APPENDIX. FUNNEL LENGTH FROM THE MOBILITY RATIO

1. Statement and conventions

A straight, dense track of electron–hole pairs crosses an n⁺/p junction at an angle θ from the normal, with 0 ≤ θ < 90°. The depletion layer lies in the p body and has width W before the strike. Hu's model states that drift collects the electrons of a track length

  ℓ_c = (1 + μₙ/μₚ) W/cos θ,

where μₙ and μₚ are the electron and hole mobilities. For a p⁺/n junction the ratio is inverted, and the factor is 1 + μₚ/μₙ.

The text below obtains this length from a model with a single moving coordinate and then from a balance of carriers that leaves the field pulse open. The system is a model n⁺ bitline junction of a DRAM, struck at θ = 60°.

The coordinate s runs along the track, from s = 0 at the metallurgical junction into the p body. The depletion edge lies at s = ℓ, with ℓ = W/cos θ. The symbol λ denotes the number of pairs per unit track length, q the elementary charge, and r = μₙ/μₚ. The field E is counted positive when it points along +s, so that holes drift into the body and electrons drift toward the n⁺ region. The voltage V is the full electrostatic drop across the junction, bias plus built-in part.

2. The one-coordinate model

The premises are these.

(a) The track starts with uniform and equal line densities λ of electrons and holes. The dopant charge inside this plasma is dropped against the charge of either carrier.
(b) Carriers move by drift with constant mobilities. Diffusion, recombination and lateral spreading are left out.
(c) The n⁺ region takes up electrons and supplies no holes.
(d) At s = L an ohmic plane at the body potential keeps both line densities at λ. The length L exceeds (1 + r)ℓ.
(e) Electrons that leave the plasma cross the cleared part of the depletion layer at once, and their charge there is dropped.
(f) The voltage V is held fixed. Section 7 lifts this premise.

Under the field E every hole in the plasma moves by the same distance into the body. The hole that started at s = 0 therefore marks the upper end of the plasma. Its position s_f(t) is the coordinate of the model, and its scaled form is y = s_f/ℓ. Above this front the track is cleared of holes, and premise (e) removes the electrons there as well.

The cleared layer has depth w = yW. Its ionised acceptors, of density Nₐ in a medium of permittivity ε, produce the field (qNₐ/ε)(w − z) at depth z. Integration from z = 0 to z = w gives the drop qNₐw²/(2ε). Before the strike the full width W carries the full voltage, so

  V = qNₐW²/(2ε),  W = √(2εV/(qNₐ)).

The drop across the cleared layer is therefore Vy². A uniform field E along the whole path of length L carries the rest:

  EL + Vy² = V,  E = (V/L)(1 − y²).

The front moves at the hole drift velocity, ds_f/dt = μₚE. In scaled form,

  dy/dt = (1 − y²)/τ,  τ = ℓL/(μₚV),  y(0) = 0.

3. Solution in closed form

The solution is

  y(t) = tanh(t/τ),

because the derivative of tanh(t/τ) is [1 − tanh²(t/τ)]/τ. The front approaches the old depletion edge, y → 1, and the field in the plasma goes to zero as the depletion layer is restored.

Which electrons have been collected by then? While the front moves down by ℓy, each electron in the plasma moves up by rℓy, since both displacements come from the same time integral of E. An electron that started at s₀ meets the front when

  s₀ − rℓy = ℓy,  that is, s₀ = (1 + r)ℓy.

At this moment it leaves the plasma and reaches the n⁺ region. As y runs from 0 to 1, the starting points of the collected electrons fill the interval from s₀ = 0 to

  ℓ_c = (1 + r)ℓ = (1 + μₙ/μₚ) W/cos θ.

This is Hu's length. Premise (d) places the ohmic plane beyond ℓ_c, so every collected electron comes from the original track.

The current gives the same answer. The plasma front and the electrons approach each other with the relative speed (μₙ + μₚ)E, and the current into the n⁺ region is

  I(t) = qλ(μₙ + μₚ)E = I₀ sech²(t/τ),  I₀ = qλ(μₙ + μₚ)V/L.

The time integral of sech²(t/τ) from zero to infinity is τ. The collected charge is therefore

  Q = I₀τ = qλ(1 + r)ℓ = qλℓ_c.

4. Numbers for the model bitline junction

The parameters of the model are assumed as follows:

  junction voltage V = 2 V
  acceptor density Nₐ = 10¹⁷ cm⁻³
  relative permittivity ε/ε₀ = 12
  electron mobility μₙ = 600 cm²/(V s)
  hole mobility μₚ = 200 cm²/(V s)
  pair density λ = 50 nm⁻¹
  path length L = 2000 nm

They give the following results:

  depletion width W = 163 nm
  track length in the depletion layer ℓ = 326 nm
  mobility ratio r = 3
  collected length ℓ_c = 1300 nm
  time constant τ = 1.63 × 10⁻¹¹ s
  initial current I₀ = 6.41 × 10⁻⁴ A
  collected charge Q = 1.04 × 10⁻¹⁴ C

The collected length is shorter than L, as premise (d) requires. The charge corresponds to 6.51 × 10⁴ electrons. Of these, 1.63 × 10⁴ started inside the depletion layer and 4.89 × 10⁴ started below it.

At normal incidence the same junction collects over 651 nm. The tilt multiplies the length by 1/cos θ = 2. The depth of the last collected electron is ℓ_c cos θ = (1 + r)W, which does not depend on θ. With λ and L held fixed, I₀ does not depend on θ either, while τ grows as 1/cos θ. In this model the additional charge of the tilted track thus comes from a longer pulse of the same initial height.

5. Comparison with the general statement

The general argument counts carriers at the plane of the old depletion edge and needs no equation for the field. Let the electron and hole line densities at this plane be equal at each instant, with common value n_b(t), and let E(t) be the field there. Suppose that carriers cross the plane by drift with a constant mobility ratio, that recombination is absent, that the n⁺ region supplies no holes, and that the depletion layer ends free of the carriers of the track.

At the start the depletion layer holds N₀ = λℓ holes from the track. They leave through the plane, so

  ∫ μₚ n_b E dt = N₀.

In the same time the number of electrons that enter from below is

  ∫ μₙ n_b E dt = (μₙ/μₚ) N₀.

The n⁺ region receives these electrons and the N₀ electrons that were in the layer from the start. The total is

  N₀ + (μₙ/μₚ)N₀ = (1 + μₙ/μₚ)λℓ.

Division by λ gives the equivalent track length ℓ_c. The density n_b and the time course of E have dropped out.

The one-coordinate model satisfies these conditions with n_b = λ and E = (V/L)(1 − y²). To show that the field law sets the duration and leaves the charge unchanged, replace it by E = (V/L)g(y), where g is continuous and positive for 0 ≤ y < 1. Then dy/dt = g/τ, and the current is I = I₀g. The charge is

  Q = ∫ I₀g dt = I₀τ ∫₀¹ dy = I₀τ,

the same for each such g. The time needed to collect a fraction f of the charge is τ ∫₀^f dy/g. For f = 0.9 the three choices below give:

  g = 1 (field cut off at y = 1): y = t/τ, time 1.47 × 10⁻¹¹ s
  g = 1 − y: y = 1 − exp(−t/τ), time 3.75 × 10⁻¹¹ s
  g = 1 − y² (the depletion law): y = tanh(t/τ), time 2.40 × 10⁻¹¹ s

Each of the three pulses ends with the charge Q of Section 4.

Both curves level off at ℓ_c, the one for g = 1 − y² sooner than the one for g = 1 − y. They show the charge collected up to time t, divided by qλ, for these two field laws with the parameters of Section 4 and θ = 60°. The lower horizontal line marks ℓ, the track length inside the depletion layer.

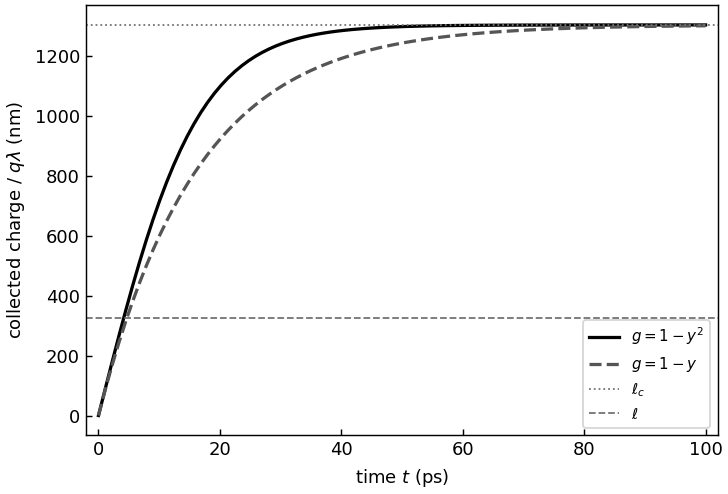

The general balance also separates charge from length. If the pair density varies along the track, N₀ is its integral from s = 0 to s = ℓ, and the collected number is still (1 + r)N₀. The reading of this number as a length (1 + r)ℓ uses the uniform density λ.

6. The p⁺/n junction

In a p⁺/n junction the depletion layer lies in the n body and the junction field points the other way along the track. Electrons now leave the depletion layer into the body, and holes enter it from below. The plasma front moves at the electron drift velocity, so the time constant becomes ℓL/(μₙV), while I₀ keeps its form. Their product gives

  Q = qλ(1 + μₚ/μₙ)W/cos θ.

With a donor density equal to the Nₐ of Section 4 and the other parameters unchanged, the collected length is 434 nm. For equal W, θ and λ, the ratio of the n⁺/p charge to the p⁺/n charge is

  (1 + r)/(1 + 1/r) = r = μₙ/μₚ.

7. A floating bitline

Let the n⁺ region now be connected to a floating bitline of constant total capacitance C, which includes the junction capacitance. The collected electrons lower its potential. When the front has reached y, the collected charge is Qy, with Q as defined in Section 3, and the junction voltage has fallen from V to V − Qy/C. The voltage balance becomes

  EL + Vy² = V − Qy/C.

With κ = Q/(CV), the equation of motion is dy/dt = (1 − κy − y²)/τ. The front comes to rest at the positive root of y² + κy − 1 = 0:

  y∞ = [√(κ² + 4) − κ]/2.

For κ > 0 this root is smaller than 1. The restored depletion width is W∞ = y∞W, and the relation s₀ = (1 + r)ℓy of Section 3 gives the collected length

  ℓ_c = (1 + μₙ/μₚ) W∞/cos θ.

The factor with the mobility ratio is unchanged, and the width in the formula is the one restored at the end of the pulse.

For an assumed capacitance C = 10⁻¹³ F the model gives κ = 0.0522 and y∞ = 0.974. The collected length is 1270 nm, and the bitline potential falls by Qy∞/C = 0.102 V. The remaining junction voltage is Vy∞² = 1.90 V, which is the voltage that a depletion layer of width W∞ carries.